# Spin-1 quadrupoles and biquadratic exchange: comments on a wrong attempt

## The attempt (wrong)

This attempt treats $(\mathbf S_1\cdot\mathbf S_2)^2$ as a purely quadrupolar coupling plus a constant, and the answer it reaches is wrong. Lines labelled W belong to the faulty argument; lines with plain numbers hold throughout.

**At the conventions.** Every site carries spin 1 and $\hbar=1$, so $[S^\alpha,S^\beta]=i\epsilon_{\alpha\beta\gamma}S^\gamma$ and $\mathbf S^2=2$. Greek indices run over $x,y,z$ and are summed when repeated. Subscripts on operators label sites, and a number standing for an operator multiplies the identity. The states $\lvert m\rangle$ with $m=1,0,-1$ are eigenstates of $S^z$, and the nonzero matrix elements of $S^\pm=S^x\pm iS^y$ equal $\sqrt2$. Write $X=\mathbf S_1\cdot\mathbf S_2$, and $X_{ij}$ for the same operator on a general bond.

**At the number five.** The quadrupole tensor is

$$Q^{\alpha\beta}=S^\alpha S^\beta+S^\beta S^\alpha-\tfrac43\delta_{\alpha\beta}.\tag{1}$$

It is symmetric, and the constant makes $Q^{\alpha\alpha}=2\mathbf S^2-4=0$. Five components remain, collected in a vector $\mathbf Q$:

$$Q^{(1)}=\tfrac12(Q^{xx}-Q^{yy}),\qquad Q^{(2)}=\tfrac{\sqrt3}{2}Q^{zz}=\frac{3(S^z)^2-2}{\sqrt3},$$

$$Q^{(3)}=Q^{xy},\qquad Q^{(4)}=Q^{yz},\qquad Q^{(5)}=Q^{zx}.\tag{2}$$

**At the dot product.** Define $\mathbf Q_1\cdot\mathbf Q_2=\sum_{a=1}^5Q_1^{(a)}Q_2^{(a)}$. The diagonal elements of the tensor are $Q^{xx}=Q^{(1)}-Q^{(2)}/\sqrt3$, $Q^{yy}=-Q^{(1)}-Q^{(2)}/\sqrt3$ and $Q^{zz}=2Q^{(2)}/\sqrt3$. Each off-diagonal element occurs twice in a full contraction, so

$$Q_1^{\alpha\beta}Q_2^{\alpha\beta}=2\,\mathbf Q_1\cdot\mathbf Q_2.\tag{3}$$

**At the model.** Take a square lattice of spins 1 as a model for an iron layer of FeSe, with

$$H=\sum_{\langle ij\rangle}\left(J_1X_{ij}+BX_{ij}^2\right)+J_2\sum_{\langle\langle ij\rangle\rangle}X_{ij}.\tag{4}$$

The sums count each first-neighbour and each second-neighbour bond once, which makes two bonds of each kind per site. The lattice has $N$ sites, unit spacing, even side lengths and periodic boundaries. The signs are $J_1>0$, $J_2>0$ and $B<0$. The assumed couplings are $J_1=$ 20 meV, $J_2=$ 12 meV and $B=$ −30 meV, so every energy below is the model's and not the material's. The question is whether the product state of lowest energy carries magnetic moments.

**At the square (the wrong step).** Operators on different sites commute, so

$$X^2=(S_1^\alpha S_1^\beta)(S_2^\alpha S_2^\beta).\tag{5}$$

The attempt reads each bracket off definition (1) as

$$S^\alpha S^\beta\overset{\text{wrong}}{=}\tfrac12Q^{\alpha\beta}+\tfrac23\delta_{\alpha\beta}.\tag{W1}$$

The cross terms vanish because $Q^{\alpha\alpha}=0$. With (3) and $\delta_{\alpha\beta}\delta_{\alpha\beta}=3$ this gives

$$X^2\overset{\text{wrong}}{=}\tfrac12\,\mathbf Q_1\cdot\mathbf Q_2+\tfrac43.\tag{W2}$$

**At the trial states.** In $\lvert m\rangle$ the averages are $\langle S^z\rangle=m$ and $\langle Q^{(2)}\rangle=(3m^2-2)/\sqrt3$. The other six averages vanish because those operators change $m$. Hence $\langle\mathbf Q_1\cdot\mathbf Q_2\rangle$ is $1/3$ in both $\lvert1,1\rangle$ and $\lvert1,-1\rangle$, and $4/3$ in $\lvert0,0\rangle$. Three product states are compared:

- The Néel state has $m=\pm1$ in a checkerboard, with first neighbours antiparallel and second neighbours parallel.
- The stripe state has $m=\pm1$ in alternating columns, with half of the first-neighbour bonds parallel and all second neighbours antiparallel.
- The ferroquadrupolar state has $m=0$ on every site and no magnetic moment.

**At the answer (wrong).** Inserting (W2) into (4) gives the energies per site, in the same order,

$$e_{\rm N}^{\rm W}=3B-2J_1+2J_2,\qquad e_{\rm S}^{\rm W}=3B-2J_2,\qquad e_{\rm Q}^{\rm W}=4B.\tag{W3}$$

They are −106, −114 and −120 meV. The attempt concludes, wrongly, that the nonmagnetic state wins, 6 meV per site below the stripe state.

## The symptom

**At a single bond.** The form $X=S_1^zS_2^z+\tfrac12(S_1^+S_2^-+S_1^-S_2^+)$ gives

$$X\lvert1,1\rangle=\lvert1,1\rangle,\qquad X\lvert1,-1\rangle=-\lvert1,-1\rangle+\lvert0,0\rangle,$$

$$X\lvert0,0\rangle=\lvert1,-1\rangle+\lvert-1,1\rangle.$$

Since $X$ is Hermitian, $\langle X^2\rangle$ is the squared norm of each right-hand side.

| State | $\langle X\rangle$ | $\langle X^2\rangle$, direct | From (W2) | Direct minus (W2) |
|---|---|---|---|---|
| $\lvert1,1\rangle$ | $1$ | $1$ | $3/2$ | $-1/2$ |
| $\lvert1,-1\rangle$ | $-1$ | $2$ | $3/2$ | $1/2$ |
| $\lvert0,0\rangle$ | $0$ | $2$ | $2$ | $0$ |

The first row is a contradiction: on an eigenstate of $X$ with eigenvalue 1, the attempt assigns $3/2$ to $X^2$.

**At the last column.** The states $\lvert1\rangle$ and $\lvert-1\rangle$ have the same quadrupole moments, so no purely quadrupolar coupling can separate the first two rows. The operator $X^2$ does separate them and must therefore contain another term. In all three rows the discrepancy equals $-\langle X\rangle/2$. A check on $\lvert0,0\rangle$ alone would miss it.

## The faulty line

**At (W1).** Its right side is symmetric in $\alpha$ and $\beta$. It therefore asserts $S^xS^y=S^yS^x$, although the difference of these products is $iS^z$. Definition (1) fixes the anticommutator, and the product also contains half the commutator:

$$S^\alpha S^\beta=\tfrac12Q^{\alpha\beta}+\tfrac23\delta_{\alpha\beta}+\tfrac i2\epsilon_{\alpha\beta\gamma}S^\gamma.\tag{6}$$

An antisymmetric part drops out when it is contracted with a symmetric tensor. In (5) both brackets have an antisymmetric part, and the contraction of these two parts survives.

## The mended derivation

**At the missing term.** Insert (6) into (5). The symmetric parts give the right side of (W2), and the mixed symmetric and antisymmetric terms vanish. With $\epsilon_{\alpha\beta\gamma}\epsilon_{\alpha\beta\mu}=2\delta_{\gamma\mu}$, the antisymmetric parts give

$$\left(\tfrac i2\right)^2\epsilon_{\alpha\beta\gamma}\epsilon_{\alpha\beta\mu}S_1^\gamma S_2^\mu=-\tfrac12X.$$

The minus sign is $i^2$, with one factor $i$ from each site's commutator. The mended identity, in two equivalent forms, is

$$X^2=\tfrac12\,\mathbf Q_1\cdot\mathbf Q_2-\tfrac12X+\tfrac43,\qquad \mathbf Q_1\cdot\mathbf Q_2=2X^2+X-\tfrac83.\tag{7}$$

It reproduces all three direct values in the table.

**At the normalisation.** Introduce the Cartesian basis

$$\lvert x\rangle=\frac{\lvert-1\rangle-\lvert1\rangle}{\sqrt2},\qquad\lvert y\rangle=\frac{i(\lvert1\rangle+\lvert-1\rangle)}{\sqrt2},\qquad\lvert z\rangle=\lvert0\rangle.$$

Here $\langle\mu\rvert S^\alpha\lvert\nu\rangle=-i\epsilon_{\alpha\mu\nu}$. Multiplying two such matrices gives $S^\alpha S^\beta=\delta_{\alpha\beta}-\lvert\beta\rangle\langle\alpha\rvert$, and so

$$Q^{\alpha\beta}=\tfrac23\delta_{\alpha\beta}-\lvert\alpha\rangle\langle\beta\rvert-\lvert\beta\rangle\langle\alpha\rvert.$$

Each spin component is thus imaginary and antisymmetric, with one pair of entries $\pm i$. Each of $Q^{(3)},Q^{(4)},Q^{(5)}$ is real and symmetric, with one pair of entries $-1$. The remaining two are $Q^{(1)}=\mathrm{diag}(-1,1,0)$ and $Q^{(2)}=\mathrm{diag}(1,1,-2)/\sqrt3$. Call the three spins and five quadrupoles together $\lambda^1,\dots,\lambda^8$. These entries give

$$\operatorname{tr}\lambda^a=0,\qquad\operatorname{tr}(\lambda^a\lambda^b)=2\delta_{ab}.\tag{8}$$

**At the words "span su(3)".** The traceless Hermitian $3\times3$ matrices form a real space of dimension $3^2-1=8$. By (8) the $\lambda^a$ are eight orthogonal members of it, hence a basis, and the $i\lambda^a$ span the Lie algebra su(3). Together with the identity they expand any operator $A$ on one site, with coefficients fixed by (8):

$$A=\tfrac13\operatorname{tr}A+\tfrac12\sum_{a=1}^8\operatorname{tr}(A\lambda^a)\,\lambda^a.\tag{9}$$

**At the swap.** Put $A=\lvert\nu\rangle\langle\mu\rvert$ in (9) and take the matrix element between $\langle\kappa\rvert$ and $\lvert\sigma\rangle$. This gives the completeness relation

$$\sum_{a=1}^8(\lambda^a)_{\mu\nu}(\lambda^a)_{\kappa\sigma}=2\delta_{\mu\sigma}\delta_{\kappa\nu}-\tfrac23\delta_{\mu\nu}\delta_{\kappa\sigma}.$$

The swap $P$, defined by $P\lvert\nu,\sigma\rangle=\lvert\sigma,\nu\rangle$, has the elements $\langle\mu,\kappa\rvert P\lvert\nu,\sigma\rangle=\delta_{\mu\sigma}\delta_{\kappa\nu}$. The relation therefore reads $X+\mathbf Q_1\cdot\mathbf Q_2=2P-\tfrac23$. Eliminating the quadrupoles with (7) leaves

$$P=\mathbf S_1\cdot\mathbf S_2+(\mathbf S_1\cdot\mathbf S_2)^2-1.\tag{10}$$

**At a check on the swap.** For total spin $F=0,1,2$, the operator $X=\tfrac12[F(F+1)-4]$ takes the values $-2,-1,1$. Equation (10) then gives $P=1,-1,1$, in agreement with $P^2=1$. Using (W2) in place of (7) would give $X^2+\tfrac12X-1$, whose values $2,-\tfrac12,\tfrac12$ cannot belong to a swap.

**At the pure-state rule.** Apply (9) to a one-site density matrix $\rho$, and square the result using (8):

$$\rho=\tfrac13+\tfrac12\sum_{a=1}^8\langle\lambda^a\rangle\lambda^a,\qquad\operatorname{tr}\rho^2=\tfrac13+\tfrac12\left(\langle\mathbf S\rangle^2+\langle\mathbf Q\rangle^2\right).$$

A pure state has $\operatorname{tr}\rho^2=1$, so

$$\langle\mathbf S\rangle^2+\langle\mathbf Q\rangle^2=\tfrac43.\tag{11}$$

The spin component along any axis has eigenvalues $1,0,-1$, which implies $\langle\mathbf S\rangle^2\le1$. Every pure state therefore has $\langle\mathbf Q\rangle^2\ge\tfrac13$. The sum in (11) splits as $1+\tfrac13$ for $\lvert\pm1\rangle$ and as $0+\tfrac43$ for $\lvert0\rangle$.

## The size of the error in the FeSe model

**At the dipolar coupling.** With (7), the Hamiltonian (4) becomes

$$H=\sum_{\langle ij\rangle}\left[\left(J_1-\tfrac B2\right)X_{ij}+\tfrac B2\,\mathbf Q_i\cdot\mathbf Q_j+\tfrac{4B}3\right]+J_2\sum_{\langle\langle ij\rangle\rangle}X_{ij}.\tag{12}$$

A negative $B$ strengthens the antiferromagnetic coupling between first-neighbour dipoles. Its value is $J_1-B/2=$ 35 meV, where the attempt used 20 meV, so the slip loses 43 percent of it.

**At the model that the attempt solved.** By (7), the right side of (W2) equals $X^2+X/2$. The attempt thus replaces (4) by the same Hamiltonian with $J_1$ changed to $J_1+B/2=$ 5 meV. This is an operator statement and needs no trial state. On an isolated first-neighbour bond, the levels $F=0$ and $F=1$ lie at $-2J_1+4B$ and $-J_1+B$. Their separation $J_1-3B$ is 110 meV, which the slip reduces to 95 meV.

**At the three energies.** The restored term $-\tfrac B2X_{ij}$ adds $B/2$ on each antiparallel first-neighbour bond, $-B/2$ on each parallel one, and nothing on a bond in $\lvert0,0\rangle$. It cancels in the stripe state and adds $B$ per site in the Néel state:

$$e_{\rm N}=4B-2J_1+2J_2,\qquad e_{\rm S}=3B-2J_2,\qquad e_{\rm Q}=4B.\tag{13}$$

| State | Wrong (meV per site) | Mended (meV per site) |
|---|---|---|
| Néel | −106 | −136 |
| Stripe | −114 | −114 |
| Ferroquadrupolar | −120 | −120 |

**At the choice of trial states.** Equation (11) shows that no other product state lies below the lowest of these three. For any product of pure states write $\mathbf s_i=\langle\mathbf S_i\rangle$ and $\mathbf q_i=\langle\mathbf Q_i\rangle$. Then

$$\mathbf q_i\cdot\mathbf q_j\le\tfrac12(\mathbf q_i^2+\mathbf q_j^2)=\tfrac43-\tfrac12(\mathbf s_i^2+\mathbf s_j^2).$$

Since $B<0$, this bounds the average of (12) from below. Each site belongs to four first-neighbour bonds, and the expansion $\mathbf s_j=\sum_{\mathbf k}\mathbf s_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_j}$ over site positions $\mathbf r_j$ gives

$$\frac{\langle H\rangle}{N}\ge4B+\sum_{\mathbf k}g(\mathbf k)\,\lvert\mathbf s_{\mathbf k}\rvert^2,$$

$$g(\mathbf k)=-B+\left(J_1-\tfrac B2\right)(\cos k_x+\cos k_y)+2J_2\cos k_x\cos k_y.$$

The function $g$ is linear in each cosine, so its minimum is reached where both cosines are $\pm1$. The candidates are $g(0,0)=2(J_1+J_2-B)>0$, $g(\pi,\pi)=e_{\rm N}-4B$ and $g(\pi,0)=g(0,\pi)=e_{\rm S}-4B$. By Parseval's theorem, $\sum_{\mathbf k}\lvert\mathbf s_{\mathbf k}\rvert^2=N^{-1}\sum_i\mathbf s_i^2\le1$. It follows that

$$\frac{\langle H\rangle}{N}\ge\min(e_{\rm N},e_{\rm S},e_{\rm Q})$$

for every product state, under the stated signs of the couplings.

**At the boundaries.** By (13), the Néel and stripe energies cross at $J_2=J_1/2-B/4$, which is 17.5 meV for the assumed $J_1$ and $B$. The attempt puts the crossing at $J_1/2=$ 10 meV, independent of $B$.

In (W3) the ferroquadrupolar state lies below both magnetic states once $\lvert B\rvert>2\max(J_2,J_1-J_2)$, a threshold of 24 meV. In (13) the conditions are $\lvert B\rvert>2J_2$ and $J_2>J_1$. The assumed couplings have $J_2<J_1$, so the second condition fails whatever the size of $B$: the transition to a nonmagnetic product state is produced by the slip.

The comparison of (W3) with (13) is plotted against $B$ at $J_1=$ 20 meV and $J_2=$ 12 meV, with each energy measured from $e_{\rm Q}=4B$. In the attempt both magnetic curves rise with $\lvert B\rvert$, and the lower one, the stripe, passes above the ferroquadrupolar level once $\lvert B\rvert$ exceeds 24 meV. The mended Néel energy stays 16 meV per site below that level for every $B$, so the nonmagnetic state is never the lowest.

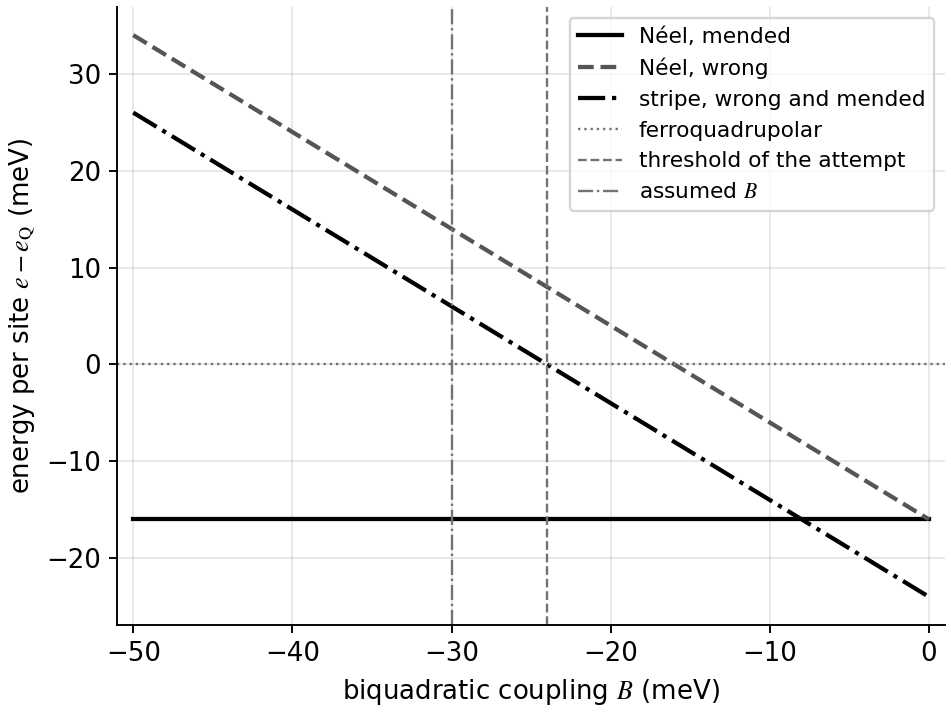

**At the final answer.** The attempt places the Néel energy too high by $\lvert B\rvert=$ 30 meV per site, and this changes the order of the states. The lowest product state of the model is the Néel state, with $\lvert\langle\mathbf S_i\rangle\rvert=1$ on every site. It lies $2(J_1-J_2)=$ 16 meV per site below the ferroquadrupolar state that the attempt selected.